\section{Inferring tip stiffness and corrugation from a sharpened bond ridge}

\subsection*{Relaxation of a tip apex}

An apex atom at lateral position $x$ is held by a tip whose undeflected apex would sit at $(X,Z)$. If the apex moves sideways at constant height against a spring $k_l$, its energy is
\begin{equation}
E(x;X,Z)=U(x,Z)+\tfrac12 k_l(x-X)^2 ,
\end{equation}
where $U$ is the interaction with the sample. Minimisation gives $U_x+k_l(x-X)=0$. Differentiating this condition with respect to $X$ and $Z$ yields
\begin{equation}
\frac{\partial x}{\partial X}=\frac{k_l}{k_l+U_{xx}},\qquad
\frac{\partial x}{\partial Z}=-\frac{U_{xz}}{k_l+U_{xx}} .
\end{equation}
Let $V(X,Z)$ be the minimised energy. Stationarity gives $V_Z=U_z$, so the vertical stiffness, defined as $k_{ts}=V_{ZZ}$, is
\begin{equation}
k_{ts}=U_{zz}-\frac{U_{xz}^2}{k_l+U_{xx}} .
\end{equation}
A minimum requires $k_l+U_{xx}>0$. Where $U_{xx}<0$ the apex moves farther than its base, and features are compressed in $X$.

\subsection*{A bond ridge under load}

Take a CuO$_x$ tip over graphene, modelled as a rigid arm of length $l$ with an isotropic lateral spring $k_l$ at zero load. Put the origin at the midpoint of a C--C bond, with $y$ along the bond and $x$ pointing from hollow to hollow. With the lowest lateral harmonics of the honeycomb and one decay length $\lambda$, the short-range repulsion is
\begin{equation}
U=e^{-z/\lambda}\left\{P+b\left[2\cos\frac{2\pi x}{a}\cos\frac{2\pi y}{\sqrt3\,a}-\cos\frac{4\pi y}{\sqrt3\,a}\right]\right\},
\end{equation}
with $P,b>0$ and lattice period $a$. At the origin
\begin{equation}
c\equiv-U_{xx}=2b\left(\frac{2\pi}{a}\right)^2e^{-z/\lambda},\qquad U_{yy}=\frac c3 ,
\end{equation}
so the bond midpoint is a saddle. The upward force on the apex there is $F=-U_z=(P+b)e^{-z/\lambda}/\lambda$. Its ratio to the curvature is independent of height:
\begin{equation}
w\equiv\frac Fc=\frac{1}{\lambda\rho}\left(\frac{a}{2\pi}\right)^2,\qquad \rho=\frac{2b}{P+b}. \label{eq:w}
\end{equation}
The energy drop from bond midpoint to hollow is $4b\,e^{-z/\lambda}$, a fraction $2\rho$ of the energy at the midpoint.

A sideways swing $s=x-X$ lifts the apex by $s^2/(2l)$ to second order. The compressive load $F$ then contributes $-Fs^2/(2l)$, which softens the spring to
\begin{equation}
\kappa=k_l-\frac Fl .
\end{equation}
For a base on the line $y=0$, symmetry gives $U_y=0$, and $\kappa+U_{yy}>0$ keeps the apex on that line if $\kappa>0$. Near the ridge the energy is, to second order,
\begin{equation}
E=U(0,0,Z)-\tfrac12cx^2+\tfrac12\kappa(x-X)^2 .
\end{equation}
For $\kappa>c$ the minimum lies at $x=\kappa X/(\kappa-c)$. Substitution gives $V=U(0,0,Z)-\tfrac12CX^2$ with
\begin{equation}
C=\frac{\kappa c}{\kappa-c}=c\,\frac{\partial x}{\partial X},\qquad
\frac1C=\frac1c-\frac1\kappa . \label{eq:C}
\end{equation}
The relaxed ridge is sharper than the static one by the factor $\partial x/\partial X$. On the ridge line itself $x=X=0$, so the force measured there is the static force $F$.

\subsection*{Problem}

The force gradient $k_{ts}$ is mapped above a bond midpoint, and a laterally uniform long-range force on the tip body is subtracted. Integrating twice from a height where the short-range interaction vanishes gives $V(X,Z)$, and from it $F=-V_Z$ and $C=-V_{XX}$ at $X=0$. The following values were made for this exercise and rounded as data are. Heights are relative to the closest approach.

\begin{center}
\begin{tabular}{cccc}
$i$ & $Z_i$ (nm) & $F_i$ (nN) & $C_i$ (N/m)\\
\hline
1 & 0.060 & 0.384 & 1.63\\
2 & 0.030 & 0.783 & 3.60\\
3 & 0 & 1.60 & 8.97
\end{tabular}
\end{center}

The relative standard uncertainties are $\sigma_F=0.5\,\%$ for each force and $\sigma_C=1.0\,\%$ for each curvature, rounding included. All six errors are taken as independent, and the height differences as free of error. The arm length $l$ is assumed to be 0.50 nm and the lattice period $a$ is assumed to be 0.25 nm. Find $\lambda$, $k_l$, $w$ and $\rho$ from heights 1 and 3, use height 2 as a check, and derive the uncertainties.

\subsection*{Solution}

The decay length follows from the two outer forces:
\begin{equation}
\lambda=\frac{Z_1-Z_3}{L},\qquad L=\ln\frac{F_3}{F_1}.
\end{equation}
For the other parameters set $r_i=F_i/C_i$ and $\kappa_i=k_l-F_i/l$. Multiplying Eq.~\eqref{eq:C} by $F_i$ and using $F_i/c_i=w$ gives
\begin{equation}
w=r_i+\frac{F_i}{\kappa_i}. \label{eq:line}
\end{equation}
Subtracting the equations for $i=1$ and $i=3$ eliminates $w$:
\begin{equation}
r_1-r_3=\frac{F_3}{\kappa_3}-\frac{F_1}{\kappa_1}
=\frac{k_l(F_3-F_1)}{\kappa_1\kappa_3}. \label{eq:diff}
\end{equation}
With $k_0=(F_3-F_1)/(r_1-r_3)$ this becomes
\begin{equation}
k_l^2-Sk_l+\frac{F_1F_3}{l^2}=0,\qquad S=k_0+\frac{F_1+F_3}{l}.
\end{equation}
At $k_l=F_3/l$ the left side equals $-k_0F_3/l<0$, so this value lies between the roots. Since $\kappa_3>0$ is required, the larger root applies:
\begin{equation}
k_l=\frac12\left[S+\sqrt{S^2-\frac{4F_1F_3}{l^2}}\,\right].
\end{equation}

The data give $r_1=0.236$ nm and $r_3=0.178$ nm, hence $k_0=21.3$ N/m and $k_l=25.1$ N/m. Equation~\eqref{eq:line} then yields $w=0.251$ nm. The decay length is $\lambda=0.0420$ nm, and Eq.~\eqref{eq:w} gives $\rho=0.150$.

The quantity $k_0$ is the stiffness that would be inferred without load softening. By Eq.~\eqref{eq:diff} it equals $\kappa_1\kappa_3/k_l$, which is less than $k_l$.

\subsection*{How the errors carry through}

Let $\phi_i=\delta F_i/F_i$ and $\gamma_i=\delta C_i/C_i$. At fixed $k_l$, the derivative of $F_i/\kappa_i$ with respect to $F_i$ is $k_l/\kappa_i^2$. At fixed $F_i$, its derivative with respect to $k_l$ is $-m_i$, where $m_i=F_i/\kappa_i^2$. Equation~\eqref{eq:line} therefore gives, to first order,
\begin{equation}
\delta w=e_i-m_i\,\delta k_l,\qquad
e_i=a_i\phi_i-r_i\gamma_i,\qquad a_i=r_i+k_lm_i .
\end{equation}
Solving the pair $i=1,3$ with $M=m_3-m_1$,
\begin{equation}
\delta k_l=\frac{e_3-e_1}{M},\qquad
\delta w=\frac{m_3e_1-m_1e_3}{M}. \label{eq:errors}
\end{equation}
The variance of $e_i$ is $s_i^2=a_i^2\sigma_F^2+r_i^2\sigma_C^2$, so
\begin{equation}
\sigma_k=\frac{\sqrt{s_1^2+s_3^2}}{M},\qquad
\sigma_w=\frac{\sqrt{m_3^2s_1^2+m_1^2s_3^2}}{M}.
\end{equation}
For the decay length, $\delta\lambda/\lambda=(\phi_1-\phi_3)/L$, and hence $\sigma_\lambda/\lambda=\sqrt2\,\sigma_F/L$.

The errors of $\lambda$ and $w$ share the force errors and must be combined before squaring. From $\delta\rho/\rho=-\delta\lambda/\lambda-\delta w/w$,
\begin{equation}
\left(\frac{\sigma_\rho}{\rho}\right)^2=\sigma_F^2\left(B_1^2+B_3^2\right)
+\sigma_C^2\,\frac{m_3^2r_1^2+m_1^2r_3^2}{M^2w^2},
\end{equation}
with
\begin{equation}
B_1=\frac1L+\frac{m_3a_1}{Mw},\qquad B_3=\frac1L+\frac{m_1a_3}{Mw}.
\end{equation}
The results for the assumed $l$ and $a$ are as follows.

\begin{center}
\begin{tabular}{lcc}
parameter & value & relative standard uncertainty (\%)\\
\hline
$k_l$ & 25.1 N/m & 5.1\\
$w$ & 0.251 nm & 1.3\\
$\lambda$ & 0.0420 nm & 0.50\\
$\rho$ & 0.150 & 1.6
\end{tabular}
\end{center}

The difference $k_l-k_0=3.87$ N/m exceeds $\sigma_k=1.3$ N/m, so the load term matters at this level of error.

A common calibration error behaves differently from independent errors. If every $F_i$ and $C_i$ is multiplied by the same factor, the $r_i$ do not change, while $k_0$, $S$ and $k_l$ acquire that factor. The values of $w$, $\lambda$ and $\rho$ remain unchanged.

An error in the arm length enters through $\kappa_i$. Differentiating Eq.~\eqref{eq:line} at fixed data gives
\begin{equation}
\delta k_l=-\frac{m_3F_3-m_1F_1}{M}\frac{\delta l}{l^2},\qquad
\delta w=\frac{m_1m_3(F_3-F_1)}{M}\frac{\delta l}{l^2}.
\end{equation}
An arm longer by one per cent lowers the inferred $k_l$ by 0.038 N/m. An error in $a$ leaves $k_l$ and $w$ unchanged and enters $\rho$ as $2\,\delta a/a$.

Stiffness itself limits the inference. For $l\to\infty$, $M=(F_3-F_1)/k_l^2$ and
\begin{equation}
\frac{\sigma_k}{k_l}=\frac{k_l\sqrt{s_1^2+s_3^2}}{F_3-F_1},\qquad
s_i^2=w^2\sigma_F^2+\left(w-\frac{F_i}{k_l}\right)^2\sigma_C^2 .
\end{equation}
At fixed forces, $w$ and relative data errors, each $s_i$ grows with $k_l$ as long as $c_i<k_l$. The relative error of the stiffness thus grows faster than the stiffness.

\subsection*{Check and consequence}

The middle height tests the model through the residual $t=r_2+F_2/\kappa_2-w$. Inserting Eq.~\eqref{eq:errors} in its variation gives
\begin{equation}
\delta t=e_2-\frac{(m_3-m_2)e_1+(m_2-m_1)e_3}{M},
\end{equation}
\begin{equation}
\sigma_t^2=s_2^2+\frac{(m_3-m_2)^2s_1^2+(m_2-m_1)^2s_3^2}{M^2}.
\end{equation}
Here $|t|/\sigma_t=0.19$, so the third curvature agrees with the other two. The equal height steps also require $F_2^2=F_1F_3$. The logarithm of $F_2^2/(F_1F_3)$ has standard uncertainty $\sqrt6\,\sigma_F$, and its magnitude is 0.17 of that.

At closest approach the static curvature is $c_3=F_3/w=6.37$ N/m and the softened spring is $\kappa_3=21.9$ N/m. The ridge is therefore sharpened by the factor $\partial x/\partial X=1.41$. Taking the measured $C_3$ for the static curvature would overestimate the latter by this factor.

The plot below shows the static and relaxed ridge curvatures against the load $F$, with $k_l=25.1$ N/m, $w=0.251$ nm and $l=0.50$ nm held fixed, together with the tabulated $C_i$. The relaxed curvature pulls away from the static line as the load grows. Leaving out the load softening, with $\kappa=k_l$ at the same $k_l$ and $w$, gives a weaker sharpening, and the gap between the two relaxed curves widens with load.

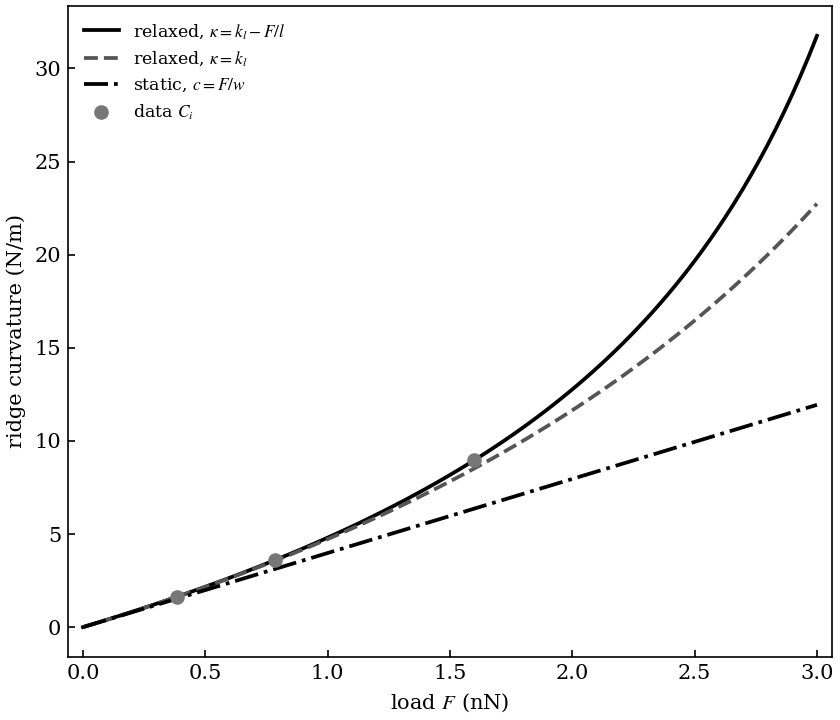

The mapping diverges when $c=\kappa$, that is, at the load
\begin{equation}
F_*=\frac{k_l\,w\,l}{w+l}.
\end{equation}
Its error follows from $\delta F_*/F_*=\delta k_l/k_l+u\,\delta w$ with $u=l/[w(w+l)]$:
\begin{equation}
\frac{\sigma_*}{F_*}=\frac1M\sqrt{\left(\frac1{k_l}-um_3\right)^2s_1^2+\left(\frac1{k_l}-um_1\right)^2s_3^2}.
\end{equation}
The model gives $F_*=4.20$ nN with a standard uncertainty of 0.19 nN, above the largest load in the table. As $F$ approaches $F_*$ from below, $C$ diverges. At given $\kappa$, Eq.~\eqref{eq:C} depends on the sample through $c$ alone, so any ridge of the same static curvature $c$ is then sharpened equally, whether or not a bond lies beneath it.